\section*{Compliance constants and the relaxed force constant}

\subsection*{Statement}

Let $\mathbf x$ be the Cartesian displacement of a non-linear arrangement of nuclei from a minimum of the energy $V$, with $V=0$ there. Let $\mathbf H$ be the Cartesian Hessian at the minimum, $\mathcal N$ the space of infinitesimal rigid motions, and $\mathbf H^{+}$ the Moore--Penrose inverse. Assume that $\mathbf H$ vanishes on $\mathcal N$ and is positive definite on $\mathcal N^{\perp}$.

Internal coordinates $q_1,\dots,q_m$, with $m=\dim\mathcal N^{\perp}\ge 2$, are unchanged by rigid motions and are measured from their values at the minimum. Their gradients there are the columns $\mathbf b_i$; the matrix $\mathbf B$ has the rows $\mathbf b_i^{T}$, which are taken to be linearly independent. Near the minimum $V$ is then a function of $\mathbf q$, with Hessian $\mathbf F$ at $\mathbf q=0$. The index $r$ collects all coordinates other than $i$. The compliance matrix is $\mathbf C=\mathbf F^{-1}$, and
\begin{equation}
C_{ij}=\mathbf b_i^{T}\mathbf H^{+}\mathbf b_j .
\label{eq:inv}
\end{equation}
For a given energy surface, $C_{ij}$ therefore depends on the coordinates $i$ and $j$ and not on the rest of the set. Moreover,
\begin{equation}
\frac{1}{C_{ii}}=F_{ii}-\mathbf F_{ir}\mathbf F_{rr}^{-1}\mathbf F_{ri}\le F_{ii}.
\label{eq:schur}
\end{equation}
If $W(t)$ is the local minimum of $V$ at fixed $q_i=t$, then
\begin{equation}
W(t)=\frac{t^{2}}{2C_{ii}}+o(t^{2}),
\label{eq:relaxed}
\end{equation}
so $1/C_{ii}$ is the curvature with respect to $q_i$ when all other coordinates relax.

\subsection*{First derivation: matrix algebra}

Two applications of the chain rule to $V(\mathbf q(\mathbf x))$ give $\mathbf B^{T}\mathbf F\mathbf B$ plus terms $(\partial V/\partial q_k)\,\nabla\nabla q_k$. The latter vanish at the minimum, hence
\begin{equation}
\mathbf H=\mathbf B^{T}\mathbf F\mathbf B .
\label{eq:chain}
\end{equation}
Put $\mathbf A=\mathbf B^{T}(\mathbf B\mathbf B^{T})^{-1}$. Then $\mathbf B\mathbf A=\mathbf 1$, and $\mathbf A\mathbf B=\mathbf P$ is the orthogonal projector on the row space of $\mathbf B$. Each $\mathbf b_i$ is orthogonal to $\mathcal N$, and there are $m$ independent ones, so this row space is $\mathcal N^{\perp}$. From (\ref{eq:chain}), $\mathbf F=\mathbf A^{T}\mathbf H\mathbf A$. The columns of $\mathbf A$ are independent and lie in $\mathcal N^{\perp}$, so $\mathbf F$ is positive definite.

Consider the symmetric matrix $\mathbf X=\mathbf A\mathbf F^{-1}\mathbf A^{T}$. It satisfies
\begin{equation}
\mathbf H\mathbf X=\mathbf B^{T}\mathbf F(\mathbf B\mathbf A)\mathbf F^{-1}\mathbf A^{T}=(\mathbf A\mathbf B)^{T}=\mathbf P .
\end{equation}
Transposition gives $\mathbf X\mathbf H=\mathbf P$. Also $\mathbf H\mathbf X\mathbf H=\mathbf P\mathbf H=\mathbf H$ and $\mathbf X\mathbf H\mathbf X=\mathbf P\mathbf X=\mathbf X$. These are the Moore--Penrose conditions, so $\mathbf X=\mathbf H^{+}$ and
\begin{equation}
\mathbf B\mathbf H^{+}\mathbf B^{T}=(\mathbf B\mathbf A)\mathbf F^{-1}(\mathbf B\mathbf A)^{T}=\mathbf F^{-1}=\mathbf C .
\end{equation}
Its $ij$ element is (\ref{eq:inv}).

The $i$th column of $\mathbf F\mathbf C=\mathbf 1$ reads
\begin{equation}
F_{ii}C_{ii}+\mathbf F_{ir}\mathbf C_{ri}=1,\qquad
\mathbf F_{ri}C_{ii}+\mathbf F_{rr}\mathbf C_{ri}=0 .
\end{equation}
The principal block $\mathbf F_{rr}$ is positive definite. The second equation gives $\mathbf C_{ri}=-\mathbf F_{rr}^{-1}\mathbf F_{ri}C_{ii}$, and insertion in the first gives the equality in (\ref{eq:schur}). The subtracted term is a positive definite form in $\mathbf F_{ri}$, which gives the inequality, with equality exactly when $\mathbf F_{ri}=0$.

For the relaxed path, $\partial V/\partial\mathbf q_r=0$ defines $\mathbf q_r(t)$ near $t=0$ by the implicit function theorem. Differentiation at $t=0$ gives
\begin{equation}
\frac{d\mathbf q_r}{dt}=-\mathbf F_{rr}^{-1}\mathbf F_{ri}=\frac{\mathbf C_{ri}}{C_{ii}} .
\label{eq:path}
\end{equation}
Along the path $W'(t)=\partial V/\partial q_i$, since the other derivatives vanish. Hence $W'(0)=0$ and $W''(0)=F_{ii}+\mathbf F_{ir}\,d\mathbf q_r/dt=1/C_{ii}$, which is (\ref{eq:relaxed}).

\subsection*{Second derivation: a maximum principle}

Displace the nuclei by $\varepsilon\mathbf y$. Then $\mathbf q=\varepsilon\mathbf B\mathbf y+o(\varepsilon)$. Equating the $\varepsilon^{2}$ terms of the energy in both descriptions gives
\begin{equation}
\mathbf y^{T}\mathbf H\mathbf y=(\mathbf B\mathbf y)^{T}\mathbf F(\mathbf B\mathbf y).
\label{eq:energy}
\end{equation}
Since $\mathbf B$ has independent rows, $\mathbf B\mathbf y$ takes every value in $\mathbb R^{m}$. If $\mathbf B\mathbf y\neq0$, then $\mathbf y$ is not in $\mathcal N$ and the left side is positive; so $\mathbf F$ is positive definite.

Apply generalized forces $f_i$ and $f_j$ to two different coordinates and none to the others. The Cartesian load is $\mathbf g=f_i\mathbf b_i+f_j\mathbf b_j=\mathbf B^{T}\mathbf f$. The function $2\mathbf g^{T}\mathbf y-\mathbf y^{T}\mathbf H\mathbf y$ is concave. As $\mathbf g$ lies in $\mathcal N^{\perp}$, the range of $\mathbf H$, it is stationary at $\mathbf y=\mathbf H^{+}\mathbf g$, where its value is $\mathbf g^{T}\mathbf H^{+}\mathbf g$. By (\ref{eq:energy}) the same maximum can be taken over $\mathbf q=\mathbf B\mathbf y$:
\begin{equation}
\mathbf g^{T}\mathbf H^{+}\mathbf g
=\max_{\mathbf q}\left(2\mathbf f^{T}\mathbf q-\mathbf q^{T}\mathbf F\mathbf q\right)
=\mathbf f^{T}\mathbf F^{-1}\mathbf f .
\end{equation}
The coefficients of $f_i^{2}$ and $f_if_j$ on the two sides give (\ref{eq:inv}) for diagonal and off-diagonal elements.

Now set $f_i=1$ and $f_j=0$, and take the maximum in two stages. Define
\begin{equation}
\Phi_i=\min_{q_i=1}\mathbf q^{T}\mathbf F\mathbf q .
\end{equation}
At fixed $q_i=t$ the best value is $2t-\Phi_i t^{2}$, whose maximum over $t$ is $1/\Phi_i$. Thus $C_{ii}=1/\Phi_i$. The trial choice $\mathbf q_r=0$ shows $\Phi_i\le F_{ii}$. With $\mathbf z=\mathbf q_r+\mathbf F_{rr}^{-1}\mathbf F_{ri}$, completing the square at $q_i=1$ gives
\begin{equation}
\mathbf q^{T}\mathbf F\mathbf q=F_{ii}-\mathbf F_{ir}\mathbf F_{rr}^{-1}\mathbf F_{ri}+\mathbf z^{T}\mathbf F_{rr}\mathbf z ,
\end{equation}
whose minimum, at $\mathbf z=0$, is (\ref{eq:schur}).

For the relaxed energy, choose $0<\varepsilon<1$. In a sufficiently small ball about $\mathbf q=0$, $V$ lies between $(1-\varepsilon)$ and $(1+\varepsilon)$ times $\frac12\mathbf q^{T}\mathbf F\mathbf q$. Minimization at $q_i=t$ gives, for small $|t|$,
\begin{equation}
\tfrac12(1-\varepsilon)\Phi_i t^{2}\le W(t)\le\tfrac12(1+\varepsilon)\Phi_i t^{2}.
\end{equation}
Fix the ball with $\varepsilon=\frac12$. A minimizer in it obeys $\mathbf q^{T}\mathbf F\mathbf q\le3\Phi_i t^{2}$ and so tends to zero with $t$. It therefore enters the smaller ball belonging to any smaller $\varepsilon$, and (\ref{eq:relaxed}) follows.

\subsection*{What each route assumes}

Both routes use a stationary point, a Hessian whose null space is $\mathcal N$, and a complete set of independent coordinates.

The first route takes $V$ and $\mathbf q$ to be twice continuously differentiable. Its proof of (\ref{eq:inv}) needs $\mathbf F$ to be invertible, and the equality in (\ref{eq:schur}) needs $\mathbf F_{rr}$ to be invertible as well. Positive definiteness enters through the inequality and the identification of the path as a minimum.

The second route uses positive definiteness from the outset, because it works with maxima and minima. It needs a first-order expansion of $\mathbf q$ and second-order expansions of $V$ in $\mathbf x$ and in $\mathbf q$, but no implicit function theorem.

\subsection*{A planar B$_2$H$_2$ ring}

Take a rhombic model ring with B atoms at opposite corners and bridging H atoms at the other two, all moving in one plane. Here $\dim\mathcal N=3$ and $m=5$. Let $r_1,\dots,r_4$ be the B--H distances in order around the ring, $R$ the B--B distance and $S$ the H--H distance. The model energy is
\begin{equation}
V=\frac{k_{\mathrm{BH}}}{2}\sum_{a=1}^{4}(\delta r_a)^2+\frac{k_{\mathrm{BB}}}{2}(\delta R)^2+\frac{k_{\mathrm{HH}}}{2}(\delta S)^2 ,
\end{equation}
where $\delta$ denotes the deviation from the rhombus. The assumed parameters are B--H and B--B distances of 1.3 and 1.8 \AA, and $k_{\mathrm{BH}}$, $k_{\mathrm{BB}}$ and $k_{\mathrm{HH}}$ of 200, 150 and 50 N/m.

Let $\theta$ be the angle between a B--H bond and the B--B axis, so that $\cos\theta=R/(2r_1)$ at the minimum. Projecting the displacements on the four bonds and adding gives, to first order,
\begin{equation}
\sum_{a=1}^{4}\delta r_a=2\cos\theta\,\delta R+2\sin\theta\,\delta S .
\label{eq:ring}
\end{equation}
Set I is $\{r_1,R,r_2,r_3,r_4\}$; set II is $\{r_1,R,r_2,r_3,S\}$. If all changes in set I vanish, a rigid motion can bring both B atoms back to their places, and the two non-parallel bonds at each H atom then fix that atom. Set I is thus independent and complete, and by (\ref{eq:ring}) so is set II.

Every deviation in $V$ vanishes at the minimum, so (\ref{eq:ring}) suffices for the Hessians. Eliminating $S$ gives, in set I,
\begin{equation}
F_{11}=k_{\mathrm{BH}}+\frac{k_{\mathrm{HH}}}{4\sin^2\theta},\quad
F_{RR}=k_{\mathrm{BB}}+k_{\mathrm{HH}}\cot^2\theta,\quad
F_{1R}=-\frac{k_{\mathrm{HH}}\cos\theta}{2\sin^2\theta}.
\end{equation}
Eliminating $r_4$ gives, in set II,
\begin{equation}
F_{11}=2k_{\mathrm{BH}},\quad
F_{RR}=k_{\mathrm{BB}}+4k_{\mathrm{BH}}\cos^2\theta,\quad
F_{1R}=-2k_{\mathrm{BH}}\cos\theta .
\end{equation}
The matrix of set I is diagonal plus a rank-one term. With $D=\sin^2\theta+k_{\mathrm{HH}}/k_{\mathrm{BH}}+k_{\mathrm{HH}}\cos^2\theta/k_{\mathrm{BB}}$, the Sherman--Morrison formula gives
\begin{equation}
C_{11}=\frac1{k_{\mathrm{BH}}}-\frac{k_{\mathrm{HH}}}{4k_{\mathrm{BH}}^2D},\quad
C_{RR}=\frac1{k_{\mathrm{BB}}}-\frac{k_{\mathrm{HH}}\cos^2\theta}{k_{\mathrm{BB}}^2D},\quad
C_{1R}=\frac{k_{\mathrm{HH}}\cos\theta}{2k_{\mathrm{BH}}k_{\mathrm{BB}}D}.
\end{equation}
Separate inversion of the two force-constant matrices gives:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Set I & Set II\\
\hline
$F_{11}$ (N/m) & 224 & 400\\
$F_{RR}$ (N/m) & 196 & 533\\
$F_{1R}$ (N/m) & −33.2 & −277\\
$1/C_{11}$ (N/m) & 214 & 214\\
$1/C_{RR}$ (N/m) & 181 & 181\\
$C_{1R}$ (mm/N) & 0.620 & 0.620\\
\hline
\end{tabular}
\end{center}

The force constants change with the set; the compliance constants do not. By (\ref{eq:path}), stretching the B--B distance with all else relaxed lengthens each B--H bond of the model at the initial rate $C_{1R}/C_{RR}=$ 0.112.

The force constant for B--B stretching, as $F_{RR}$ in each set and as the relaxed value $1/C_{RR}$, is plotted against $k_{\mathrm{HH}}$, with $k_{\mathrm{BH}}$ and $k_{\mathrm{BB}}$ fixed at 200 and 150 N/m and the B--H and B--B distances at 1.3 and 1.8 \AA. The two curves of $F_{RR}$ cross, so neither set always gives the larger force constant. The single curve of $1/C_{RR}$ meets that of set I at $k_{\mathrm{HH}}=0$ and otherwise lies below both.

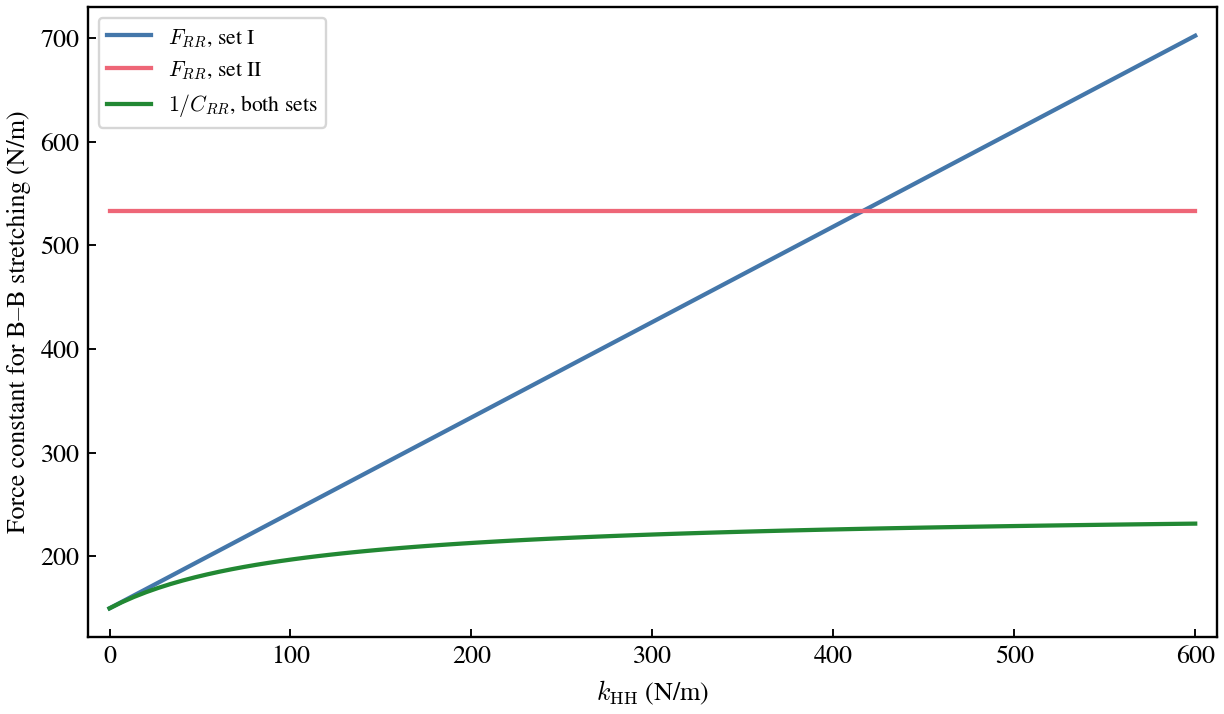

